# Two-vibron bound state on a row of Si–H bonds

**Student:** Suppose a step edge of hydrogen-passivated silicon carries a straight row of identical Si–H bonds. I put two stretch quanta into the row. Each quantum can hop from bond to bond, so why would they stay together?

**Lecturer:** Because the second quantum on a bond costs less energy than the first. Let us fix a model and see whether that is enough. The bonds are numbered by an integer $n$, the row is infinite, and the spacing is the unit of length. The operator $b_n^\dagger$ creates a stretch quantum, a vibron, on bond $n$, with $[b_m,b_n^\dagger]=\delta_{mn}$ and $[b_m,b_n]=0$. The Hamiltonian is

$$H=E_0\sum_n b_n^\dagger b_n+J\sum_n\left(b_{n+1}^\dagger b_n+b_n^\dagger b_{n+1}\right)-G\sum_n b_n^\dagger b_n^\dagger b_n b_n .$$

Here $E_0$ is the energy of one vibron on one bond, $J$ is the real hopping amplitude between neighbours, and $G>0$ measures the anharmonicity. The premises are identical bonds, nearest-neighbour hopping, a conserved number of vibrons, and no coupling to lattice vibrations or electrons.

**Student:** So a doubly excited bond is lowered by $G$?

**Lecturer:** By $2G$. With $N=b^\dagger b$ on one bond, the commutator gives $b^\dagger b^\dagger bb=N(N-1)$. For $N=2$ this equals 2. At $J=0$ the levels of a bond are therefore

$$E_N=NE_0-GN(N-1),\qquad E_1=E_0,\qquad E_2=2E_0-2G .$$

The overtone of an isolated bond lies $2G$ below twice the fundamental. Keep that as a check for later.

## From operators to an equation for amplitudes

**Student:** Then switch on $J$. What does a two-vibron state look like?

**Lecturer:** Write it as

$$|\Psi\rangle=\sum_{m,n}\psi(m,n)\,b_m^\dagger b_n^\dagger|0\rangle,\qquad \psi(m,n)=\psi(n,m).$$

The symmetry costs nothing. The creation operators commute, so an antisymmetric part of $\psi$ would cancel in the sum. Once $\psi$ is symmetric, it is fixed uniquely by $|\Psi\rangle$.

Now apply the three parts of $H$. The first counts two quanta and gives $2E_0\psi(m,n)$. Call the second part $T$. From the basic commutator,

$$[T,b_m^\dagger]=J\left(b_{m+1}^\dagger+b_{m-1}^\dagger\right),\qquad T|0\rangle=0 .$$

Moving $T$ to the right through both creation operators gives

$$T\,b_m^\dagger b_n^\dagger|0\rangle=J\left[(b_{m+1}^\dagger+b_{m-1}^\dagger)b_n^\dagger+b_m^\dagger(b_{n+1}^\dagger+b_{n-1}^\dagger)\right]|0\rangle .$$

Multiply by $\psi(m,n)$, sum, and shift the summation indices so that each term again contains $b_m^\dagger b_n^\dagger$. The amplitude produced by $T$ is

$$J\left[\psi(m+1,n)+\psi(m-1,n)+\psi(m,n+1)+\psi(m,n-1)\right].$$

**Student:** And the anharmonic part? I expect a factor to go missing there.

**Lecturer:** Then do it slowly. One annihilator gives

$$b_j b_m^\dagger b_n^\dagger|0\rangle=\left(\delta_{jm}b_n^\dagger+\delta_{jn}b_m^\dagger\right)|0\rangle .$$

A second $b_j$ turns this into $2\delta_{jm}\delta_{jn}|0\rangle$. Restoring the two creators and summing over $j$ yields

$$\sum_j b_j^\dagger b_j^\dagger b_jb_j\,b_m^\dagger b_n^\dagger|0\rangle=2\delta_{mn}\,b_m^\dagger b_n^\dagger|0\rangle .$$

The contribution is $-2G\delta_{mn}\psi(m,n)$, in agreement with the isolated bond. Each resulting amplitude is symmetric, so we may equate amplitudes term by term. With $\varepsilon=E-2E_0$,

$$\varepsilon\psi(m,n)=J\left[\psi(m+1,n)+\psi(m-1,n)+\psi(m,n+1)+\psi(m,n-1)\right]-2G\delta_{mn}\psi(m,n).$$

## Separating the motion of the pair

**Student:** That is a problem on a two-dimensional grid. How do you make it one-dimensional?

**Lecturer:** With translation symmetry. Shifting both vibrons by one bond leaves the equation unchanged. We can therefore choose solutions with

$$\psi(m+1,n+1)=e^{iK}\psi(m,n),\qquad -\pi<K\le\pi .$$

This $K$ is the pair momentum. Define

$$\varphi=e^{-iK(m+n)/2}\psi(m,n).$$

A joint shift multiplies the prefactor by $e^{-iK}$ and $\psi$ by $e^{iK}$. Thus $\varphi$ does not change, and it depends on the separation $r=m-n$ alone:

$$\psi(m,n)=e^{iK(m+n)/2}\varphi(r),\qquad \varphi(-r)=\varphi(r).$$

**Student:** Why should the hopping depend on $K$ after that? The bonds have not changed.

**Lecturer:** Because two different hops produce the same change of separation, and their phases interfere. The terms $\psi(m+1,n)$ and $\psi(m,n-1)$ both contain $\varphi(r+1)$, with phases $e^{iK/2}$ and $e^{-iK/2}$. The other two terms both contain $\varphi(r-1)$, with the same pair of phases. Each pair adds up to $2\cos(K/2)$. Hence

$$\varepsilon\varphi(r)=t\left[\varphi(r+1)+\varphi(r-1)\right]-2G\delta_{r0}\varphi(0),\qquad t=2J\cos\frac K2 .$$

This is one particle on a line with hopping $t$ and a single attractive site of depth $2G$ at $r=0$.

## The decaying solution

**Student:** Now you will guess an exponential. I would like a reason.

**Lecturer:** The recurrence supplies it. Take $t\ne0$ first. For $r\ge1$ the attractive term is absent, and a trial $\varphi=z^r$ requires

$$z+\frac1z=\frac{\varepsilon}{t}.$$

The two roots have product 1. A bound state is one for which $\sum_r|\varphi(r)|^2$ is finite at fixed $K$. There are two cases.

1. If both roots have modulus 1, a solution is a combination of two waves, or $(A+Br)(\pm1)^r$ when the roots coincide. Neither form is square-summable unless it vanishes.
2. If one root has $|z|<1$, the other grows with $r$, and its coefficient must be zero.

So a bound state has the form $\varphi(r)=\varphi(0)z^{|r|}$ with $|z|<1$ and $\varphi(0)\ne0$. Also, $\varepsilon$ is real because $H$ is Hermitian. The imaginary part of $z+1/z$ is $\operatorname{Im}z\,(1-1/|z|^2)$, so $z$ is real too.

**Student:** You have used every row of the equation except $r=0$.

**Lecturer:** And that row selects $z$. Since $\varphi(1)=\varphi(-1)=z\varphi(0)$,

$$\varepsilon=2tz-2G .$$

Insert $\varepsilon=t(z+1/z)$ and multiply by $z$:

$$tz^2-2Gz-t=0,\qquad z=\frac{G\pm S}{t},\qquad S=\sqrt{G^2+t^2}.$$

The product of these two roots is $-1$. For $G>0$ we have $G+S>|t|$, so the plus sign gives modulus above 1 and is rejected. The minus sign gives

$$z=\frac{G-S}{t}=-\frac{t}{G+S},\qquad |z|<1 .$$

There is one bound state for each such $K$. For its energy, use $tz=G-S$ and $t/z=-(G+S)$:

$$\varepsilon=tz+\frac tz=-2S .$$

Putting back $t=2J\cos(K/2)$ gives the result:

$$\boxed{E_{\rm b}(K)=2E_0-\sqrt{4G^2+16J^2\cos^2\frac K2}},\qquad G>0 .$$

**Student:** You divided by $t$. At $K=\pi$ it vanishes.

**Lecturer:** Then solve that case separately. With $t=0$ the relative equation is $\varepsilon\varphi(r)=-2G\delta_{r0}\varphi(0)$. The state confined to $r=0$ has $\varepsilon=-2G$, which the boxed formula also gives. All states with $\varphi(0)=0$ have $\varepsilon=0$; they are separated pairs whose relative motion has been stopped by interference. The same argument covers $J=0$ at every $K$, and there we recover the overtone $2E_0-2G$ of the isolated bond.

## Is it really outside the continuum?

**Student:** A lower energy than $2E_0$ does not prove binding. Two free vibrons can also lie below $2E_0$.

**Lecturer:** Right, so we compare at the same $K$. For $t\neq0$ and $0<q<\pi$, try the wave $\varphi(r)=\cos(q|r|+\delta)$. Away from $r=0$ it gives

$$\varepsilon=2t\cos q .$$

The row $r=0$ becomes

$$2t\cos q\cos\delta=2t\cos(q+\delta)-2G\cos\delta
\quad\Longrightarrow\quad
\tan\delta=-\frac{G}{t\sin q}.$$

A phase $\delta$ exists for every such $q$. The energies therefore fill the band between $-2|t|$ and $2|t|$. The attraction shifts the phase of these waves but leaves the band edges in place. The gap from the bound state to the lower edge is

$$\Delta(K)=2S-2|t|=\frac{2G^2}{S+|t|}>0 .$$

The last form follows on multiplying and dividing by $S+|t|$. It also shows that $\Delta$ falls as $|t|$ grows, so the gap is smallest at $K=0$ when $J\ne0$.

**Student:** I still don't believe that an arbitrarily weak $G$ binds. Surely hopping wins at some point.

**Lecturer:** Let us test it by a route that never mentions $z$. Write

$$\varphi(r)=\int_{-\pi}^{\pi}\frac{dq}{2\pi}\,e^{iqr}f(q).$$

The relative equation becomes

$$(\varepsilon-2t\cos q)f(q)=-2G\varphi(0).$$

For $\varepsilon<-2|t|$ the bracket has no zero, so we may divide by it. Integrating $f$ over $q$ returns $\varphi(0)$ on the left. Cancelling $\varphi(0)$ leaves

$$1=2G\int_{-\pi}^{\pi}\frac{dq}{2\pi}\,\frac{1}{|\varepsilon|+2t\cos q}
=\frac{2G}{\sqrt{\varepsilon^2-4t^2}} .$$

The integral is the standard one, $\int_{-\pi}^{\pi}dq/[2\pi(a+b\cos q)]=1/\sqrt{a^2-b^2}$ for $a>|b|$. Squaring gives $\varepsilon^2=4G^2+4t^2$, and the negative root is the bound state again.

Now look at the middle expression for $t\ne0$. As $|\varepsilon|$ approaches $2|t|$ from above, the integral grows without bound. As $|\varepsilon|$ goes to infinity, it falls to zero. Between these limits it decreases steadily. It therefore takes the value $1/(2G)$ once, however small the positive $G$ is. Weak attraction makes the gap small, with $\Delta\to G^2/|t|$ to leading order in $G$, but does not remove the state.

**Student:** What if I reverse the sign of $G$?

**Lecturer:** Then the other root of the quadratic has modulus below 1. It is $z=(G+S)/t$, and $\varepsilon=tz+t/z=+2S$. The pair is bound above the continuum. At $G=0$ the roots are $\pm1$ and no decaying solution exists. The sign condition in the boxed result therefore matters, whereas the sign of $J$ drops out of the energy.

## How tight is the pair, and how does it move?

**Student:** If it is a mixture of separations, should I still call it an overtone?

**Lecturer:** Ask for the probability $P_0$ that both quanta sit on one bond. The norm of $b_m^\dagger b_n^\dagger|0\rangle$, combined with the double counting of $m\ne n$, gives $\langle\Psi|\Psi\rangle=2\sum_{m,n}|\psi(m,n)|^2$. All separations enter with the same weight, so at fixed $K$

$$P_0=\frac{|\varphi(0)|^2}{\sum_r|\varphi(r)|^2}=\frac{1}{1+2\sum_{r\ge1}z^{2r}}=\frac{1-z^2}{1+z^2}.$$

Divide numerator and denominator by $z$. From the quadratic, $1/z-z=-2G/t$, and from the energy, $1/z+z=-2S/t$. Therefore

$$P_0=\frac{G}{\sqrt{G^2+4J^2\cos^2(K/2)}} .$$

The formula has the limit 1 at $K=\pi$, as the separate solution requires. You can also check it with the Hellmann–Feynman theorem: the derivative of $H$ with respect to $G$ has expectation value $-2P_0$, and $\partial(-2S)/\partial G=-2G/S$.

**Student:** But $H$ contains no term that moves two quanta together. Where does the pair's dispersion come from?

**Lecturer:** From two successive single hops. Expand the boxed result for $|J|\ll G$ to second order in $J$:

$$E_{\rm b}\simeq2E_0-2G-\frac{4J^2}{G}\cos^2\frac K2
=2E_0-2G-\frac{2J^2}{G}-\frac{2J^2}{G}\cos K .$$

Compare this with perturbation theory. The first hop splits a doubly excited bond into two neighbouring single excitations, with matrix element $\sqrt2J$. A second hop in the same direction reunites them on the next bond, again with $\sqrt2J$. The intermediate state lies $2G$ higher, so the amplitude for moving the pair is

$$J_2=\frac{(\sqrt2J)(\sqrt2J)}{-2G}=-\frac{J^2}{G}.$$

A band with this hopping contributes $2J_2\cos K$, which is the last term above. If the second hop goes back instead, the pair returns to its first bond. There are two neighbours through which this can happen, and together they give the constant $-2J^2/G$.

**Student:** One last objection. You compared energies at equal $K$. A missing hydrogen atom breaks translation symmetry, so $K$ is no longer conserved. Could the pair split there?

**Lecturer:** Then we need the whole bands. The top of the bound band, at $K=\pi$, is $2E_0-2G$. The lowest energy of two free vibrons, over all $K$, is $2E_0-4|J|$. The bands are separated when

$$G>2|J| .$$

Suppose the defect is static, confined to a finite part of the row, and conserves the number of vibrons. Energy is then conserved, and under this inequality a bound pair that meets the defect cannot leave it as two free vibrons. If $G<2|J|$, the top of the bound band lies above $2E_0-4|J|$, and energy conservation by itself does not forbid that outcome for bound pairs with energy above $2E_0-4|J|$.

## Numbers for a model row

**Student:** Give me one case I can check by hand.

**Lecturer:** Take a model row of Si–H bonds on a passivated silicon step edge, with assumed parameters $E_0=$ 260 meV, $J=$ 1.5 meV and $G=$ 4 meV. The results belong to this model. At $K=0$ we have $t=2J=$ 3 meV and $S=$ 5 meV. The boxed formula gives

$$E_{\rm b}(0)=2E_0-2S=510.00\ \text{meV}.$$

The ratio of neighbouring amplitudes is $z=$ −0.333. Its sign means that $\varphi$ alternates with separation. Repeating the calculation at two other momenta gives:

| $K$ | $E_{\rm b}$ (meV) | Lower continuum edge (meV) | Gap $\Delta$ (meV) | $P_0$ |
|---|---:|---:|---:|---:|
| $0$ | 510.00 | 514.00 | 4.00 | 0.800 |
| $\pi/2$ | 510.94 | 515.76 | 4.81 | 0.883 |
| $\pi$ | 512.00 | 520.00 | 8.00 | 1.000 |

**Student:** So the pair becomes tighter as $K$ increases, and its energy rises at the same time?

**Lecturer:** Yes. The factor $\cos(K/2)$ suppresses the relative hopping. The pair loses the energy it gained by spreading, while the continuum edge rises faster. The bound band is 2.00 meV wide.

**Student:** And the defect test?

**Lecturer:** Here $2|J|=$ 3 meV, which is below $G$. The top of the bound band therefore lies 2.00 meV below the lowest energy of two free vibrons. In this model the two quanta stay bound at every $K$, and the static defect we described cannot send them away as two free vibrons.

Does the bound pair at any $K$ have enough energy to become two free vibrons at some other $K$? The plot shows $E_{\rm b}(K)$ and both continuum edges for $E_0=$ 260 meV, $J=$ 1.5 meV and $G=$ 4 meV, with a horizontal line at the lowest energy of two free vibrons. The bound curve stays below that line throughout, even at its top at $K=\pi$.

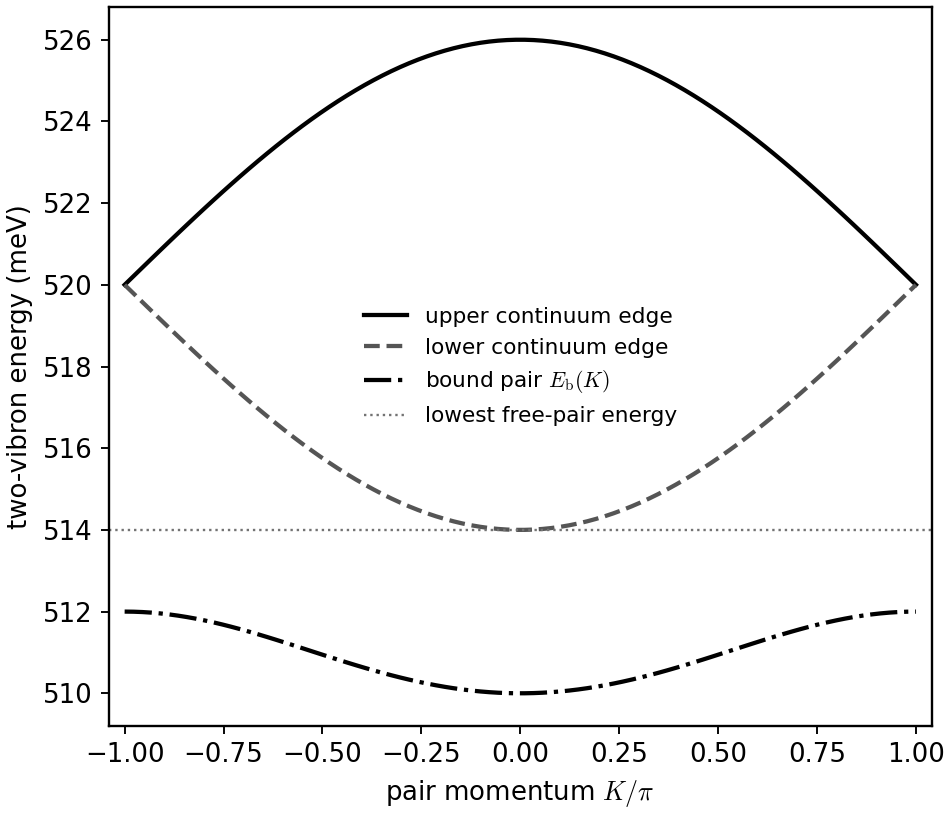

